# An electron gathers its phonon cloud

Place one electron in a polar crystal and let the lattice respond to it mode by mode, from long waves to short ones. The optical phonons all have frequency $\omega$, the coupling strength is $\alpha$, and the electron has band mass $m$. If the electron is held fixed, equal steps in wave number $k$ bring equal energy gains: short waves couple more weakly, but there are more of them. If it is free, with total momentum zero, each phonon of energy $\hbar\omega$ also costs a recoil energy $\hbar^2k^2/2m=\hbar\omega(kl)^2$, where $l=\sqrt{\hbar/2m\omega}$.

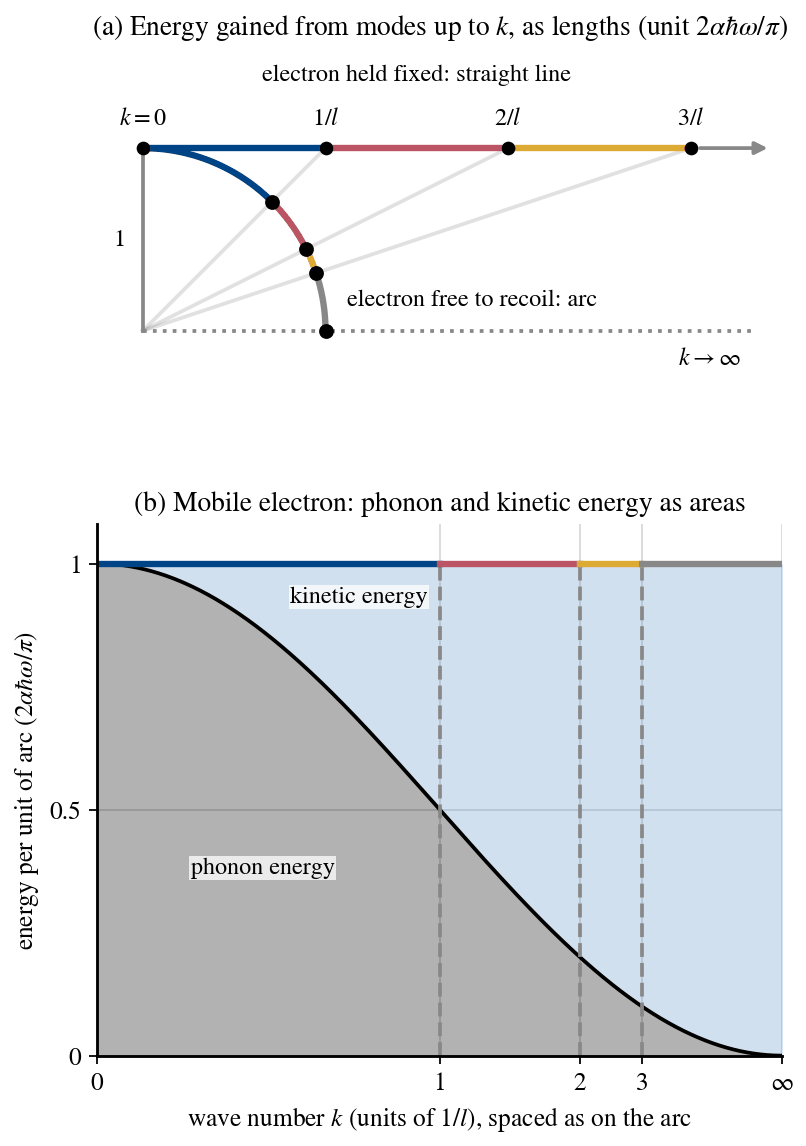

Follow the electron along both paths in panel (a). The fixed electron moves along the straight line, which has no end. The free one moves along the arc, and the rays show how far it has come at the same $k$. Its whole journey is a quarter circle of radius 1, so the total gain is

$$\frac{\pi}{2}\cdot\frac{2\alpha\hbar\omega}{\pi}=\alpha\hbar\omega .$$

Panel (b) lays the arc out flat and shows what the cloud costs at each stage. The coupling supplies twice this cost, so the net gain equals the cost, and the coloured strip measures both. Find where the black curve passes 0.5. Here recoil has become as expensive as the phonons themselves, and the electron is halfway along its arc.

Now go to the last stretch, beyond $k=3/l$. It takes up about a fifth of the width, and so brings about a fifth of the energy gain. How many of the phonons sit there? The dark area starts at the height where the curve meets the last dashed line and sags below a straight line down to zero. The triangle under that straight line is about 1 % of the full rectangle, while all the phonon energy fills half of it. So fewer than about 2 % of the phonons accompany a fifth of the gain.

This cloud is a trial state in which each mode is simply displaced. The electron's true lowest energy at zero total momentum therefore lies at or below $-\alpha\hbar\omega$.